**Which way does the edge between a (100) floor and a {110} wall move during etching?**

A long groove in a (100) silicon wafer is etched in TMAH. Its flat floor is (100), and its two mirror-image walls are {110} facets, which slope so that the groove widens upwards. The normals of floor and wall, both pointing into the silicon, enclose $\gamma=\pi/4$.

I model the etch with constant normal rates: an assumed $R_1=10$ nm/s for the floor and an assumed $R_2=5$ nm/s for the walls. The floor is initially $w_0=20$ µm wide. The facets stay flat, and no further facet appears at the edges between them.

How fast, and in which direction, does the edge at the foot of the right-hand wall move? How wide is the floor after $t=1200$ s?

---

**Answer**

In this model the edge moves at 10.4 nm/s, downwards and towards the middle of the groove. The floor narrows to 13.0 µm, although both walls recede into the silicon.

**Velocity of the edge**

Let $\mathbf n_1$ (floor) and $\mathbf n_2$ (wall) be the unit normals pointing into the silicon. At time $t$ the facets lie in the planes

$$\mathbf n_i\cdot\mathbf r=d_i+R_i t,\qquad i=1,2,$$

with constants $d_i$. The edge lies in both planes. Differentiating its position in the cross-section perpendicular to it gives

$$\mathbf V\cdot\mathbf n_1=R_1,\qquad \mathbf V\cdot\mathbf n_2=R_2 .$$

Since $\sin\gamma\neq0$, the normals span the cross-section, so $\mathbf V=a\,\mathbf n_1+b\,\mathbf n_2$. The two conditions become $a+b\cos\gamma=R_1$ and $a\cos\gamma+b=R_2$, with the solution

$$a=\frac{R_1-R_2\cos\gamma}{\sin^2\gamma},\qquad b=\frac{R_2-R_1\cos\gamma}{\sin^2\gamma}.$$

Then $V^2=\mathbf V\cdot(a\,\mathbf n_1+b\,\mathbf n_2)=aR_1+bR_2$, and hence

$$V=\frac{\sqrt{R_1^2+R_2^2-2R_1R_2\cos\gamma}}{\sin\gamma}.$$

With the assumed rates,

$$V=\frac{\sqrt{(10\ \text{nm/s})^2+(5\ \text{nm/s})^2-2(10\ \text{nm/s})(5\ \text{nm/s})\cos(\pi/4)}}{\sin(\pi/4)}=10.4\ \text{nm/s}.$$

**Direction**

Let $x$ point horizontally from the middle of the groove towards the right-hand wall, and $y$ down into the wafer. Then $\mathbf n_1=(0,1)$ and $\mathbf n_2=(\sin\gamma,\cos\gamma)$. The two conditions give $V_y=R_1$ and

$$V_x=\frac{R_2-R_1\cos\gamma}{\sin\gamma}=\sqrt2\,R_2-R_1=−2.93\ \text{nm/s}.$$

The negative sign means motion towards the middle. The path points below the horizontal by

$$\arctan\frac{V_y}{|V_x|}=73.7^\circ .$$

The two terms of $V_x$ show why. At a fixed depth the wall recedes outwards at $R_2/\sin\gamma=\sqrt2\,R_2$. Meanwhile the floor sinks at $R_1$, and following the sloping wall down by that amount shifts the edge inwards at $R_1\cot\gamma=R_1$. The floor therefore narrows whenever $R_2<R_1/\sqrt2$, which holds here.

The wall rate $R_2$ is varied in the plot of $V$ and $V_x$, while $R_1=10$ nm/s and $\gamma=\pi/4$ are held fixed. At $R_2=R_1/\sqrt2=7.07$ nm/s, $V_x$ changes from negative (narrowing floor) to positive (widening floor). There the speed $V$ has its minimum, $R_1$, and the edge moves straight down.

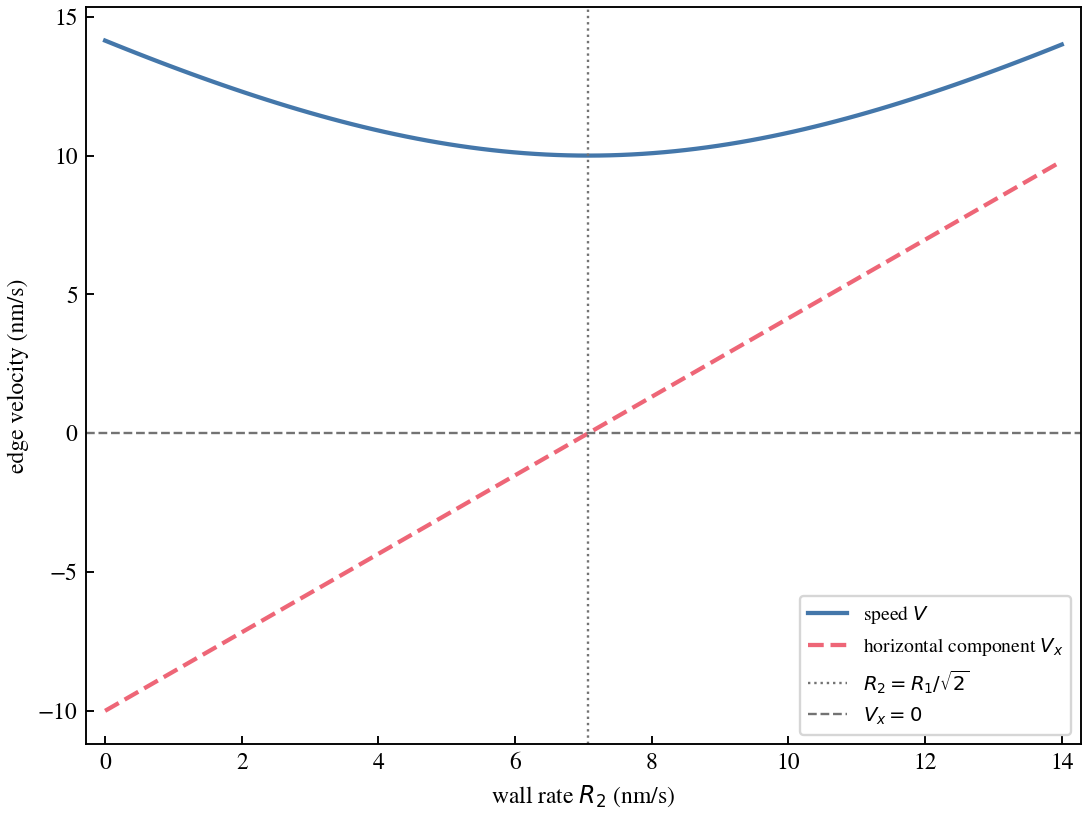

**Floor width**

The left-hand edge moves as the mirror image, so

$$w(t)=w_0+2V_xt=20\ \text{µm}+2(−0.00293\ \text{µm/s})(1200\ \text{s})=13.0\ \text{µm}.$$

The width is still positive, so the floor and both edges exist throughout the etch. In the same time the floor sinks by $R_1t=12$ µm.